Decay of superlattice satellites by interdiffusion: InGaAs/InP with group-V exchange

1. System and premises

A periodic stack of InGaAs and InP layers is annealed at constant temperature. The growth axis is z and the period is L. Two site fractions describe the composition:

y(z,t) = fraction of group-V sites holding As (the rest hold P),
x(z) = fraction of group-III sites holding Ga (the rest hold In).

Premises:

(a) As and P exchange on the group-V sublattice. In and Ga stay where they were grown, so x does not depend on t.
(b) The interdiffusivity D of the As/P exchange is a constant, independent of z, t and composition.
(c) The layers are coherent: they share one in-plane lattice spacing. Local strain along z is linear in the local composition.
(d) The composition modulation is weak. Scattering amplitudes are kept to first order in it.
(e) Scattering is kinematic: each volume element scatters the undiminished incident wave once.
(f) The stack holds N whole periods, from z = −L/2 to z = (N − 1/2)L. Both end planes are mid-planes of InP layers, the profile is mirror-symmetric about every layer mid-plane, and no atoms cross the end planes.

The coordinate z labels positions in the lattice of mean composition. The diffusion flux and D refer to this coordinate. The satellites treated are those about the direct beam, with the scattering vector Q along z. I_n is the intensity scattered by the stack at Q = 2πn/L, n = 1, 2, 3, …

Fourier convention, for any function f of period L:

f(z) = Σ_n f_n exp(ik_n z), k_n = 2πn/L,
f_n = (1/L) ∫ f(z) exp(−ik_n z) dz over one period.

2. Diffusion of one harmonic

Let c be the number of group-V sites per unit volume of the mean lattice, a constant. The As flux is

J = −cD ∂y/∂z.

Conservation of As requires c ∂y/∂t = −∂J/∂z. With constant D this gives

∂y/∂t = D ∂²y/∂z².

Periodic solution in the finite stack: a periodic, mirror-symmetric start stays periodic and mirror-symmetric, because the equation has both symmetries. Hence ∂y/∂z = 0 at each mirror plane, and the flux through the end planes vanishes, as (f) demands.

Uniqueness: let d be the difference of two solutions with the same start and zero flux at the ends. Multiplying its diffusion equation by 2d and integrating by parts gives

(d/dt) ∫ d² dz = −2D ∫ (∂d/∂z)² dz ≤ 0.

The integral of d² starts at zero and cannot grow, so d = 0. The periodic solution is therefore the solution for the stack.

Projection on harmonic n: for t > 0 the profile is smooth, so two integrations by parts are allowed. The boundary terms cancel by periodicity:

dy_n/dt = (D/L) ∫ (∂²y/∂z²) exp(−ik_n z) dz = −D k_n² y_n.

The solution is

y_n(t) = y_n(0) E_n(t), E_n(t) = exp(−k_n² D t) = exp(−4π²n²Dt/L²).

Each harmonic decays independently, at a rate proportional to n².

3. Kinematic amplitude, strain included

Write δy = y − ȳ and δx = x − x̄ for the deviations from the period averages. Let σ(z) dz be the number of electrons per unit area in the slab dz of the mean lattice. To first order

σ = σ̄ + σ_V δy + σ_III δx.

The slab sits at z + u(z), where u is the displacement due to strain:

∂u/∂z = ε = ε_V δy + ε_III δx.

The period average of ε is zero, so u is periodic. The average of y is conserved by diffusion, so L stays fixed during the anneal.

By (e) the amplitude, in units of the scattering by one electron, is

A(Q) = ∫ σ(z) exp[−iQ(z + u)] dz.

To first order in the modulation

A(Q) = ∫ [σ̄ + δσ − iQ σ̄ u] exp(−iQz) dz, δσ = σ_V δy + σ_III δx.

The bracket is periodic. Shifting z by mL multiplies the exponential by exp(−iQmL), which equals 1 at Q = k_n. The N periods therefore add in phase:

A(k_n) = N L [δσ_n − i k_n σ̄ u_n], n ≠ 0.

The constant σ̄ has no harmonic with n ≠ 0 and drops out. Since ∂u/∂z = ε, the harmonics obey i k_n u_n = ε_n. Hence

A(k_n) = N L [β_V y_n + β_III x_n],
β_V = σ_V − σ̄ ε_V, β_III = σ_III − σ̄ ε_III.

Strain changes the two contrast coefficients and leaves the form of the amplitude intact. Neither coefficient depends on time.

The intensity is I_n = C_n |A(k_n)|². The factor C_n collects incident flux, polarisation and geometry, which are held the same before and after the anneal.

4. Decay law of the exchanging sublattice

Consider first the group-V part of the amplitude, N L β_V y_n. Its intensity is

I_n^V(t) = C_n N² L² β_V² |y_n(0)|² E_n(t)².

Dividing by the value at t = 0 and taking the logarithm gives

ln[I_n^V(t)/I_n^V(0)] = −8π²n²Dt/L².

The amplitude exponent is 4π²n²Dt/L²; squaring the amplitude doubles it. The law describes the full satellite intensity when β_III x_n = 0, for instance when the group-III sublattice is uniform. In InGaAs/InP, Ga is present in one layer and absent from the other, so the frozen term must be kept.

5. Full satellite with a frozen group-III profile

Take abrupt interfaces at t = 0. The InGaAs layer has thickness w and Ga fraction g. In the period centred on this layer,

y(z,0) = 1 and x(z) = g for |z| < w/2; both are 0 elsewhere.

The harmonics at the start are

y_n(0) = (1/L) ∫ exp(−ik_n z) dz from −w/2 to w/2 = sin(πnw/L)/(πn),
x_n = g y_n(0).

Define the contrast ratio κ = g β_III/β_V. Then

A(k_n) = N L β_V y_n(0) [E_n(t) + κ].

For sin(πnw/L) ≠ 0 and κ ≠ −1 the signed relative amplitude a_n and the relative intensity R_n are

a_n(t) = [E_n(t) + κ]/(1 + κ),
R_n(t) = I_n(t)/I_n(0) = a_n(t)².

Setting κ = 0 returns the exponential law of Section 4.

Consequences, using that E_n falls steadily from 1 towards 0:

• Long times. R_n tends to [κ/(1 + κ)]². For κ ≠ 0 the satellite survives complete As/P mixing, because the Ga profile remains.

• κ > 0. The two parts add, and R_n falls monotonically to its plateau.

• −1 < κ < 0. The two parts oppose each other, with the group-V part larger at the start. The satellite vanishes when E_n = −κ, at

t_n* = [L²/(4π²n²D)] ln(−1/κ).

After t_n* the Ga part dominates and the satellite grows towards its plateau.

• κ < −1. The Ga part is larger from the start. Loss of the opposing group-V part makes the satellite grow at all times.

Initial slope: differentiating ln R_n = 2 ln|E_n + κ| − 2 ln|1 + κ| gives

d(ln R_n)/dt at t = 0 = −8π²n²D/[L²(1 + κ)].

Reading this slope with the law of Section 4 would return D/(1 + κ) in place of D. The slope is still proportional to n², so that proportionality at early times does not show that κ = 0.

6. Recovering D

The plateau amplitude is a_∞ = κ/(1 + κ). Subtracting it isolates the part that diffuses:

(a_n − a_∞)/(1 − a_∞) = E_n,

and therefore

ln{[(a_n − a_∞)/(1 − a_∞)]²} = −8π²n²Dt/L².

The exponential law thus holds in InGaAs/InP once the frozen amplitude has been removed. The subtraction acts on amplitudes, before squaring. An intensity gives |a_n| without its sign, so

E_n = −κ ± (1 + κ)√R_n.

Roots outside 0 < E_n ≤ 1 are discarded. If two remain, a second satellite can decide, because E_2 = E_1⁴ for the same anneal.

7. Contrast from electron counts

The illustration uses a model InGaAs/InP superlattice with two assumptions. The volume v per formula unit and the plane spacing are the same at every composition x, y, so ε_V = ε_III = 0. Each atom scatters in proportion to its atomic number Z, with the electrons averaged over a monolayer. The atomic numbers are In 49, Ga 31, As 33 and P 15.

The electron density is

σ = [Z_In(1 − x) + Z_Ga x + Z_As y + Z_P(1 − y)]/v.

The coefficients of y and x are

β_V = (Z_As − Z_P)/v, β_III = (Z_Ga − Z_In)/v.

Replacing P by As adds 18 electrons per site; replacing In by Ga removes 18. Hence β_III = −β_V and κ = −g. In this model σ is linear in x and y and u = 0, so the first-order expansion of Section 3 drops no term. The formulas then hold for the full composition step between the layers.

8. Numerical illustration

Given: L = 20 nm, w = 8 nm, g = 0.47, anneal time t = 3600 s. Assumed: D = 0.001 nm²/s. The results belong to this model.

Contrast ratio: κ = −0.470. It lies between −1 and 0, so each of the first three satellites passes through zero.

Times of extinction:

t_1* = 7650 s, t_2* = 1910 s, t_3* = 850 s.

At the end of the anneal the first satellite has not yet reached its zero. The second and third have passed theirs and are growing.

How does the intensity of each satellite change as the anneal goes on? The plot shows R_1, R_2 and R_3 against the anneal time t, on a logarithmic time axis, with L = 20 nm, g = 0.47 and D = 0.001 nm²/s held fixed. Each satellite falls to zero and then grows towards the same plateau, the higher orders earlier.

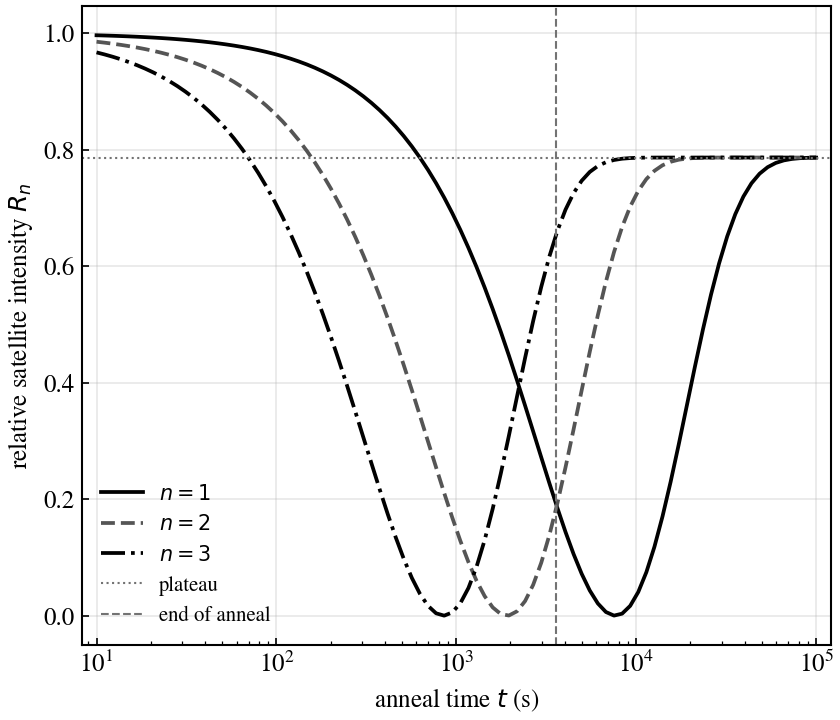

The table compares the full result R_n with E_n², the value for the group-V part alone. The last column is the apparent diffusivity D_app = −L² ln R_n/(8π²n²t), obtained by applying the law of Section 4 to the full intensity.

n | E_n | a_n | R_n | E_n² | D_app (nm²/s)
1 | 0.701 | 0.436 | 0.190 | 0.491 | 0.00234
2 | 0.241 | −0.431 | 0.186 | 0.0583 | 5.92 × 10⁻⁴
3 | 0.0409 | −0.810 | 0.656 | 0.00167 | 6.60 × 10⁻⁵

D_app exceeds the true D for n = 1 and falls below it for n = 2 and n = 3. One diffusivity cannot fit the three intensities if the Ga profile is left out.

Inversion with the frozen part included: R_1 = 0.190 admits two roots.

Upper sign: E_1 = 0.701, D = 0.00100 nm²/s, which predicts R_2 = 0.186.
Lower sign: E_1 = 0.239, D = 0.00403 nm²/s, which predicts R_2 = 0.776.

The second satellite of the table selects the upper sign and returns the assumed D.

For long anneals all three relative intensities tend to [g/(1 − g)]² = 0.786. In this model the plateau value is set by the Ga fraction g alone; the approach of the signed amplitude to its plateau measures the As/P interdiffusivity.